CLOSED VENT TIME THROUGH AN ORIFICE: SOLUTION KEY

QUESTION

A closed chamber of volume V is empty at t = 0. A valve then connects it, through an orifice of effective area A, to a reservoir of ideal gas at constant pressure P0 and temperature T. The chamber gas is kept at T. With γ = cp/cv and a = √(RT/M), where R is the molar gas constant and M the molar mass:

(a) Relate the rate of pressure rise to the mass flow.
(b) Find the gas state in the orifice and the condition for choking.
(c) Show that the pressure first rises linearly, and find how long this stage lasts.
(d) Show that the remaining rise to P0 takes the finite time [V/(A a)] √(2γ/(γ+1)).
(e) Confirm the result of (d) by direct integration.
(f) Find the heat that the walls must take up.
(g) Evaluate the results for the helium fill of a cooldown station.

PREMISES AND CONVENTIONS

1. The gas is ideal, with constant cp and cv per unit mass and γ > 1. Hence cp − cv = R/M and cp = [γ/(γ−1)] R/M.

2. The reservoir gas is at rest. The orifice acts as a converging passage whose outlet has the effective area A, the same at all times. Flow in the passage is one-dimensional, continuum, adiabatic, frictionless and free of shocks. The steady-flow relations hold at each instant.

3. If the passage can deliver gas at its outlet at the chamber pressure P, it does so. Otherwise the outlet takes the deliverable pressure closest to P.

4. The chamber gas is well mixed, has uniform pressure P and temperature T, and has negligible bulk kinetic energy by assumption. The chamber has no pump, leak or gas source other than the orifice.

All pressures are absolute. At the outlet the pressure is p, the density ρ, the temperature θ and the speed v, counted positive into the chamber. The reservoir density is ρ0 = P0/a². The quantity a is a reference speed; the speed of sound in the reservoir is a√γ. The natural unit of time is

τ = V/(A a).

(a) CHAMBER BALANCE

Let m be the mass of gas in the chamber. The ideal gas law gives

P V = m (R/M) T = m a².

V and a are constant, so differentiation gives

dP/dt = (a²/V) dm/dt.

All gas enters through the outlet, where dm/dt = A ρ v. Therefore

dP/dt = (A a²/V) ρ v.   (1)

(b) STATE IN THE ORIFICE AND CHOKING

Speed and pressure. Conservation of energy in steady adiabatic flow from rest reads

cp θ + v²/2 = cp T.   (2)

For an isentropic change of state of this gas,

θ/T = (p/P0)^((γ−1)/γ),   ρ/ρ0 = (p/P0)^(1/γ).   (3)

Since cp T = γ a²/(γ−1), equations (2) and (3) give

v² = [2γ/(γ−1)] a² [1 − (p/P0)^((γ−1)/γ)].   (4)

Differentiate (4) with respect to p. The exponent (γ−1)/γ comes down and cancels part of the prefactor:

2v dv/dp = −2 (a²/P0) (p/P0)^(−1/γ).

By (3) and ρ0 = P0/a², the right side equals −2/ρ. Thus

ρ v dv = −dp.   (5)

This is the differential form of the momentum balance along the passage, here obtained from energy conservation and the isentropic law.

Largest mass flux. Let j = ρ v be the mass flow per unit area, and let c be the local speed of sound, with c² = dp/dρ at constant entropy. From (3), c² = γ p/ρ = γ R θ/M. Using (5),

dj/dp = v dρ/dp + ρ dv/dp = v/c² − 1/v = (v² − c²)/(v c²).   (6)

As p falls from P0, v rises from zero by (4), while c falls because θ falls. The two speeds therefore cross once. Before the crossing, (6) is negative, so j grows as p falls. After it, (6) is positive, so j shrinks as p falls further. The flux has its maximum where v = c.

Mark the values at this point with an asterisk. Put v² = γ R θ*/M into (2) and divide by R/M:

θ* [γ/(γ−1) + γ/2] = T γ/(γ−1).

Multiplication by (γ−1)/γ gives θ* (γ+1)/2 = T, hence

θ*/T = 2/(γ+1).   (7)

With (3), the critical pressure and density are

p* = P0 [2/(γ+1)]^(γ/(γ−1)),   (8)

ρ* = ρ0 [2/(γ+1)]^(1/(γ−1)).   (9)

The critical speed follows from v*² = γ R θ*/M = γ a² θ*/T:

v* = a √(2γ/(γ+1)).   (10)

Why the outlet cannot go below p*. At every section of the passage, the local area times j equals the same mass flow. The area decreases towards the outlet, so j must increase along the passage. The pressure starts at P0 and changes continuously. If it passed below p* before the outlet, j would decrease from there on, in contradiction to the narrowing area. The outlet pressure therefore obeys p ≥ p*.

Premise 3 now separates two stages:

Choked stage, P < p*: the outlet pressure stays at p*, and the outlet speed is v*.
Subsonic stage, p* ≤ P ≤ P0: the outlet pressure is p = P, and v follows from (4).

At P = p* both descriptions give the same outlet state, so dP/dt is continuous at the change of stage.

(c) CHOKED STAGE

For P < p* the outlet state does not depend on P. Equation (1) becomes

dP/dt = (A a²/V) ρ* v*.   (11)

The right side is constant, so P rises linearly from zero. To write the slope in terms of the data, insert (9), (10) and ρ0 = P0/a². The powers of 2/(γ+1) add to

1/(γ−1) + 1/2 = (γ+1)/[2(γ−1)],

and therefore

P(t) = P0 (t/τ) √γ [2/(γ+1)]^((γ+1)/(2(γ−1))).   (12)

The stage ends when P = p*. Its duration t1 follows from (11):

t1 = p* V/(A a² ρ* v*).

The ideal gas law at the outlet gives p*/ρ* = R θ*/M = 2a²/(γ+1). Hence

t1 = [V/(A v*)] · 2/(γ+1).

With v* from (10),

t1 = τ · [2/(γ+1)] · √((γ+1)/(2γ)) = τ √(2/[γ(γ+1)]).   (13)

The last step uses [4/(γ+1)²] · (γ+1)/(2γ) = 2/[γ(γ+1)].

(d) SUBSONIC STAGE

Now the outlet pressure equals the chamber pressure, p = P. Relation (5) then connects the changes of v and P in time:

dP/dt = −ρ v dv/dt.   (14)

The chamber balance (1) gives the same rate as (A a²/V) ρ v. While P < P0, both ρ and v are positive, so the common factor ρ v may be divided out:

dv/dt = −A a²/V = −a/τ.   (15)

The outlet speed falls at a constant rate. It starts at v* when t = t1, so

v(t) = v* − a (t − t1)/τ.   (16)

By (4), P = P0 is reached when v = 0. The duration t2 of the subsonic stage is thus

t2 = τ v*/a = [V/(A a)] √(2γ/(γ+1)).   (17)

This is the required finite time. Once P = P0 and v = 0, equation (1) gives dP/dt = 0, and the chamber remains at P0.

Total time. Adding (13) and (17),

t1 + t2 = τ √(2/(γ+1)) (1/√γ + √γ)
        = τ √(2/(γ+1)) (γ+1)/√γ
        = [V/(A a)] √(2(γ+1)/γ).   (18)

Division of (17) by (13) gives t2/t1 = γ. The subsonic stage therefore lasts γ times as long as the choked stage. The reservoir pressure P0 has cancelled from all three times.

Pressure during the subsonic stage. Let s = t1 + t2 − t be the time left until the end. Equation (16) becomes v = a s/τ. Insert this into (4) with p = P and solve for P:

P = P0 [1 − ((γ−1)/(2γ)) (s/τ)²]^(γ/(γ−1)),   0 ≤ s ≤ t2.   (19)

For s → 0, the first-order expansion of the outer power gives

(P0 − P)/P0 → (1/2)(s/τ)².   (20)

The leading pressure deficit is quadratic in the time left, with a coefficient independent of γ. An exponential approach would need a rate proportional to the deficit. Here the rate is proportional to s, and so to the square root of the deficit, which is why the approach ends after a finite time.

(e) CONFIRMATION BY DIRECT INTEGRATION

Write r = P/P0 and r* = p*/P0. Substitution of (3) and (4) into (1), with p = P, gives

dr/dt = (1/τ) √(2γ/(γ−1)) r^(1/γ) √(1 − r^((γ−1)/γ)).   (21)

Separate the variables and set u = r^((γ−1)/γ). Then

du = [(γ−1)/γ] r^(−1/γ) dr,   so   r^(−1/γ) dr = [γ/(γ−1)] du.

By (8), the lower limit r = r* becomes u = 2/(γ+1), and the upper limit is u = 1. The duration is

t2 = τ √((γ−1)/(2γ)) · [γ/(γ−1)] · ∫ du/√(1−u),   from u = 2/(γ+1) to u = 1.

The integrand diverges at u = 1, but its antiderivative −2√(1−u) stays finite there. The integral equals

2 √(1 − 2/(γ+1)) = 2 √((γ−1)/(γ+1)).

The prefactor is τ √(γ/[2(γ−1)]). Their product is

t2 = 2τ √(γ/[2(γ+1)]) = τ √(2γ/(γ+1)),

in agreement with (17).

(f) HEAT TAKEN UP BY THE WALLS

The isothermal premise fixes a heat flow. By (2), each unit of mass entering the chamber brings the total enthalpy cp T. Once mixed and at rest at temperature T, it has the internal energy cv T. Let q be the heat given to the walls per unit time. The energy balance of the chamber gas is

cv T dm/dt = cp T dm/dt − q.

Since (cp − cv) T = RT/M = a², part (a) gives

q = a² dm/dt = V dP/dt.   (22)

Integration from P = 0 to P = P0 gives the total heat

Q = P0 V.   (23)

The largest value of q occurs throughout the choked stage, because the mass flux j has its maximum there. By (12) it is

q* = P0 A a √γ [2/(γ+1)]^((γ+1)/(2(γ−1))).   (24)

(g) NUMERICAL ILLUSTRATION: HELIUM FILL OF A COOLDOWN STATION

Consider a model cooldown station, isolated from its pump and filled with helium from vacuum. All surfaces facing the gas are held at the reservoir temperature, and no hot wafer is present during the fill. The given data are:

Chamber volume: V = 5000 cm³
Effective orifice area: A = 2 mm²
Reservoir pressure: P0 = 120 kPa
Temperature: T = 295 K
Atomic mass of helium: 4.0026 amu

Helium is treated as a monatomic ideal gas with translational energy alone. Its molar heat capacities are then 3R/2 at constant volume and 5R/2 at constant pressure, so γ = 5/3.

Reference speed and time:

a = √(RT/M) = 783 m/s
τ = V/(A a) = 3.19 s

Choked stage. For γ = 5/3, 2/(γ+1) = 3/4 and γ/(γ−1) = 5/2. Equation (8) gives

p* = P0 (3/4)^(5/2) = 58.5 kPa.

The pressure rises linearly to this value at 27.3 kPa/s. From (13), the stage lasts

t1 = τ √(9/20) = 2.14 s.

Subsonic stage. Equation (17) gives

t2 = τ √(5/4) = 3.57 s.

Halfway through this stage, s = t2/2, and (19) gives P = 102 kPa.

Complete fill. The total time from (18) is

t1 + t2 = τ √(16/5) = 5.71 s.

The mass admitted is P0 V/a² = 0.979 g. To keep this gas at T, the walls take up Q = 600 J in total, at a rate of 136 W during the choked stage.

The chamber pressure climbs in a straight line to p*, then bends over without a kink and levels off at P0 at the finite time t1 + t2. The curve is P(t) from (12) and (19) for the helium fill, with V = 5000 cm³, A = 2 mm², P0 = 120 kPa and T = 295 K held fixed.

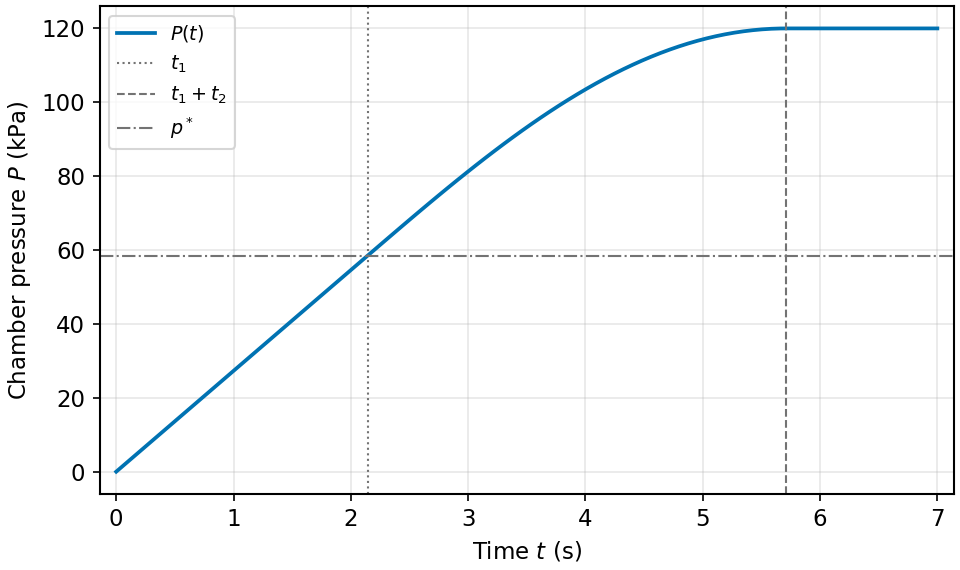

If P0 were doubled with the other data unchanged, the fill time would stay the same, while the admitted mass, the total heat and the peak heat flow would each double.